\section*{Ion plasma frequency of a lattice of point ions}

I want the long-wavelength frequencies of point ions that sit on a lattice in a rigid neutralising charge. The Coulomb sum converges too slowly for a term-by-term limit, so I split it into two rapidly convergent parts before letting the wavevector go to zero.

\subsection*{Premises and conventions}

\begin{itemize}
\item The ions are point particles of charge $Ze$ and mass $M$, one per primitive cell of a Bravais lattice, with density $n$. Ion $l$ is at $\mathbf r_l=\mathbf R_l+\mathbf u_l$.
\item The background has uniform charge density $-Zen$ and does not respond to the ions.
\item The Coulomb interaction is instantaneous, and I keep forces to first order in $\mathbf u_l$.
\item The system fills a periodic box of volume $V$ with $N=nV$ ions, and the electrostatic potential is periodic in this box.
\end{itemize}

I write Gaussian formulas. Those that contain $e^2$ hold in SI with $e^2$ read as $q_e^2/4\pi\varepsilon_0$, where $q_e$ is the elementary charge. Frequencies $\omega$ are angular, $\mathbf G$ denotes reciprocal-lattice vectors, and $a,b$ label Cartesian components. The wavevector $\mathbf q$ is allowed by the box and is not a reciprocal-lattice vector.

\subsection*{Energy and equation of motion}

I expand the charge density in plane waves. The background has a Fourier component at $\mathbf k=0$ and at no other $\mathbf k$, and there it cancels the ions. Hence
\begin{equation}
U=\frac{1}{2V}\sum_{\mathbf k\neq0}w(k)\Big|\sum_l e^{-i\mathbf k\cdot\mathbf r_l}\Big|^2+\text{const},
\qquad w(k)=\frac{4\pi Z^2e^2}{k^2}.
\end{equation}
The diagonal terms of the squared sum do not depend on the positions. They belong to the self-energies, which I drop. What remains is a sum over pairs,
\begin{equation}
U=\frac12\sum_{l\neq l'}v(\mathbf r_l-\mathbf r_{l'})+\text{const},
\qquad v(\mathbf r)=\frac1V\sum_{\mathbf k\neq0}w(k)e^{i\mathbf k\cdot\mathbf r}.
\label{eq:pair}
\end{equation}

At the lattice sites the force on each ion vanishes, because $\nabla v$ is odd and the lattice has inversion symmetry about every site. To first order in the displacements,
\begin{equation}
M\ddot u_{l,a}=-\sum_{l'\neq l}\sum_b v_{ab}(\mathbf R_l-\mathbf R_{l'})\,(u_{l,b}-u_{l',b}),
\qquad v_{ab}=\partial_a\partial_b v .
\end{equation}
I insert $\mathbf u_l=\boldsymbol\epsilon\,e^{i(\mathbf q\cdot\mathbf R_l-\omega t)}$. Since $v_{ab}$ is even, the sine part of the phase factor cancels between $\mathbf R$ and $-\mathbf R$, and I get
\begin{equation}
\omega^2\epsilon_a=\sum_b D_{ab}(\mathbf q)\epsilon_b,
\qquad
D_{ab}(\mathbf q)=\frac1M\sum_{\mathbf R\neq0}^{\text{box}}v_{ab}(\mathbf R)\,(1-\cos\mathbf q\cdot\mathbf R).
\label{eq:D}
\end{equation}
This matrix is real and symmetric, so its three eigenvalues are real.

\subsection*{The sum of the squared frequencies}

The trace follows without any lattice sum. Equation \eqref{eq:pair} lacks the $\mathbf k=0$ term, so away from the point charges
\begin{equation}
\nabla^2v=\frac{4\pi Z^2e^2}{V}.
\end{equation}
In the trace of \eqref{eq:D} I may add the term $\mathbf R=0$, because its factor $1-\cos0$ is zero. Over the box the cosines sum to zero and the ones sum to $N$. Therefore
\begin{equation}
\sum_{j=1}^3\omega_j^2(\mathbf q)=\frac{4\pi Z^2e^2}{M}\frac NV
=\frac{4\pi nZ^2e^2}{M}\equiv\Omega_p^2 .
\label{eq:sum}
\end{equation}
This fixes the total at each allowed $\mathbf q$. How the total is shared among the three branches needs the matrix itself.

\subsection*{Splitting the interaction}

I choose an inverse length $\eta>0$ and write $w=w_L+w_S$ with
\begin{equation}
w_L(k)=w(k)e^{-k^2/4\eta^2},\qquad w_S(k)=w(k)\big(1-e^{-k^2/4\eta^2}\big).
\end{equation}

\emph{Long-range part.} In \eqref{eq:D} each derivative of $e^{i\mathbf k\cdot\mathbf r}$ brings down a factor $ik$, so $v_{ab}$ carries $-k_ak_b$. The long-range potential is smooth at the origin, and I can again include $\mathbf R=0$. The sum of $e^{i\mathbf k\cdot\mathbf R}$ over the box is $N$ if $\mathbf k$ is a reciprocal-lattice vector and zero otherwise. The cosine shifts this condition to $\mathbf k=\mathbf G\pm\mathbf q$, and the two signs contribute equally because the set of $\mathbf G$ is symmetric under inversion. The result is
\begin{equation}
D^L_{ab}(\mathbf q)=\frac nM\Big[\sum_{\mathbf G}(\mathbf q+\mathbf G)_a(\mathbf q+\mathbf G)_b\,w_L(|\mathbf q+\mathbf G|)
-\sum_{\mathbf G\neq0}G_aG_b\,w_L(G)\Big].
\label{eq:DL}
\end{equation}

\emph{Short-range part.} I need the function whose transform is $w_S$. Integrating over angles and then by parts,
\begin{align}
\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\,\frac{\operatorname{erfc}(\eta r)}{r}
&=\frac{4\pi}{k}\int_0^\infty\!\sin(kr)\operatorname{erfc}(\eta r)\,dr\nonumber\\
&=\frac{4\pi}{k^2}\Big[1-\frac{2\eta}{\sqrt\pi}\int_0^\infty\!\cos(kr)e^{-\eta^2r^2}dr\Big]
=\frac{4\pi}{k^2}\big(1-e^{-k^2/4\eta^2}\big).
\end{align}
So the short-range potential in the box is $Z^2e^2\operatorname{erfc}(\eta r)/r$ summed over all periodic images, up to a constant that the derivatives remove. The factor $1-\cos\mathbf q\cdot\mathbf R$ is the same for an ion and its images, and it is zero for the images of the ion at the origin. The box sum thereby becomes a sum over the infinite lattice:
\begin{equation}
D^S_{ab}(\mathbf q)=\frac{Z^2e^2}{M}\sum_{\mathbf R\neq0}\big[C(R)R_aR_b-B(R)\delta_{ab}\big](1-\cos\mathbf q\cdot\mathbf R).
\label{eq:DS}
\end{equation}
Differentiating $\operatorname{erfc}(\eta r)/r$ twice gives the coefficients
\begin{align}
B(r)&=\frac{\operatorname{erfc}(\eta r)}{r^3}+\frac{2\eta}{\sqrt\pi}\frac{e^{-\eta^2r^2}}{r^2},\\
C(r)&=\frac{3\operatorname{erfc}(\eta r)}{r^5}+\frac{2\eta}{\sqrt\pi}e^{-\eta^2r^2}\Big(\frac3{r^4}+\frac{2\eta^2}{r^2}\Big).
\end{align}
Neither \eqref{eq:DL} nor \eqref{eq:DS} contains the box size except through $n=N/V$. I can therefore enlarge the box at fixed $n$ until wavevectors as small as I like are allowed.

\subsection*{The limit of small wavevector}

I now let $q\to0$ along a fixed unit vector $\hat{\mathbf q}$, at fixed $\eta$, and take three pieces in turn.

First, $1-\cos\mathbf q\cdot\mathbf R\le q^2R^2/2$. With the Gaussian decay of $B$ and $C$, the sum in \eqref{eq:DS} is bounded by a constant times $q^2$. Hence $D^S\to0$.

Second, I pair the terms with the same $\mathbf G\neq0$ in \eqref{eq:DL}. Each difference vanishes as $q\to0$ by continuity. If $q$ is at most half the length of the shortest nonzero $\mathbf G$, then $|\mathbf q+\mathbf G|\ge G/2$, and each difference is bounded by a constant times $e^{-G^2/16\eta^2}$. These bounds have a finite sum, so the limit may be taken term by term, and this piece vanishes too.

Third, the term $\mathbf G=0$ has no partner. It equals
\begin{equation}
\frac nM\,q_aq_b\,\frac{4\pi Z^2e^2}{q^2}\,e^{-q^2/4\eta^2}
=\Omega_p^2\,\hat q_a\hat q_b\,e^{-q^2/4\eta^2}.
\end{equation}
The two powers of $q$ from the derivatives cancel the $1/q^2$ of the Coulomb interaction, and a finite term survives:
\begin{equation}
\lim_{q\to0}D_{ab}(q\hat{\mathbf q})=\Omega_p^2\,\hat q_a\hat q_b .
\label{eq:limit}
\end{equation}
The auxiliary length $1/\eta$ has dropped out.

Acting on $\hat{\mathbf q}$, the limiting matrix gives $\Omega_p^2\hat{\mathbf q}$. Acting on a vector perpendicular to $\hat{\mathbf q}$, it gives zero. Eigenvalues of a symmetric matrix depend continuously on its elements, so one branch has
\begin{equation}
\boxed{\;\omega_{\parallel}\to\Omega_p,\qquad \Omega_p^2=\frac{4\pi nZ^2e^2}{M}\;}
\end{equation}
and the other two have $\omega^2\to0$. The eigenvalue $\Omega_p^2$ is nondegenerate, so the polarisation of its branch tends to $\hat{\mathbf q}$: the mode is longitudinal. The three limits add up to $\Omega_p^2$, as \eqref{eq:sum} demands.

The longitudinal branch falls below $\Omega_p$ as the wavevector grows, while the two transverse branches, which coincide in this direction, rise from zero. The curves show the squared frequencies in units of $\Omega_p^2$ for a face-centred cubic lattice with cubic lattice constant $a_0$ and $\mathbf q=(2\pi/a_0)(\xi,0,0)$. The horizontal line marks the sum over the three branches, which stays fixed as they share it differently.

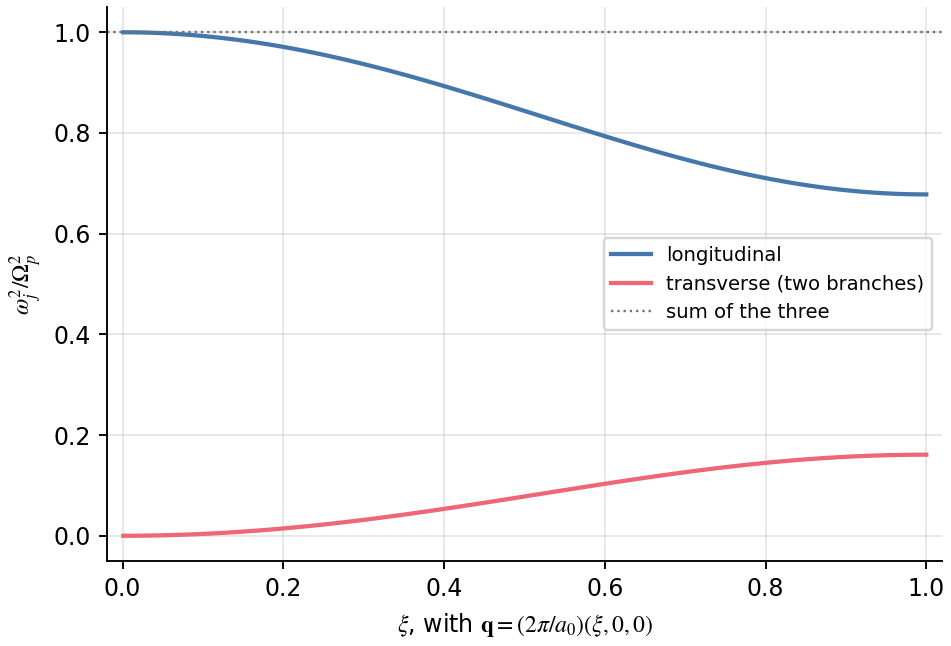

At $\mathbf q=0$ itself, every factor $1-\cos\mathbf q\cdot\mathbf R$ in \eqref{eq:D} is zero and $D=0$. The longitudinal branch is therefore discontinuous there: a uniform translation in the periodic box builds up no charge, while a wave of finite length does.

\subsection*{The same force from the macroscopic field}

I can read the surviving term as a field. A long longitudinal wave $\mathbf u$ carries the charge density $-Zen\nabla\cdot\mathbf u$. With $\nabla\cdot\mathbf E=4\pi\rho$ and $\nabla\times\mathbf E=0$, the field is $\mathbf E=-4\pi Zen\,\mathbf u$. The force $Ze\mathbf E$ on each ion gives $M\ddot{\mathbf u}=-4\pi nZ^2e^2\mathbf u$, an oscillation at $\Omega_p$. For a transverse wave $\nabla\cdot\mathbf u=0$, and this field is absent.

\subsection*{Relation to the electron plasma frequency}

Let the background charge correspond to electrons of mass $m$ and density $n_e$. Neutrality requires $n_e=Zn$. With $\omega_{pe}^2=4\pi n_ee^2/m$ I find
\begin{equation}
\Omega_p^2=\frac{4\pi(Zn)e^2}{m}\,\frac{Zm}{M}=\frac{Zm}{M}\,\omega_{pe}^2 .
\label{eq:electron}
\end{equation}
One factor of $Z$ sits in the electron density and the other in the prefactor.

\subsection*{Illustration: two model wiring metals}

I compare two face-centred cubic model metals, one with the atomic mass of Al and one with that of Cu. The masses are 26.98 and 63.55 amu. I assume ion charges $Z=3$ and $Z=1$, and cubic lattice constants $a_0$ of 4.0 and 3.6 \AA. The results belong to these models.

The cubic cell holds four ions, so $n=4/a_0^3$ and
\begin{equation}
\Omega_p=\sqrt{\frac{16\pi Z^2e^2}{Ma_0^3}} .
\end{equation}
The ion densities are 62.5 and 85.7 nm$^{-3}$. Inserting them gives

\begin{center}
\begin{tabular}{lcc}
 & Al model & Cu model\\
\hline
$\Omega_p$ (rad/ps) & 191 & 48.5\\
$\hbar\Omega_p$ (meV) & 126 & 31.9\\
$\hbar\omega_{pe}$ (eV) & 16.1 & 10.9
\end{tabular}
\end{center}

To see where the difference comes from, I factor the ratio:
\begin{equation}
\frac{\Omega_p^{\rm Al}}{\Omega_p^{\rm Cu}}
=\frac{Z_{\rm Al}}{Z_{\rm Cu}}
\Big(\frac{M_{\rm Cu}}{M_{\rm Al}}\Big)^{1/2}
\Big(\frac{a_{0,\rm Cu}}{a_{0,\rm Al}}\Big)^{3/2}
=3.00\times1.53\times0.854=3.93.
\end{equation}
The smaller mass raises the frequency of the Al model and its larger cell lowers it. Mass and volume together give a factor of 1.31, and the assumed ion charges supply the rest.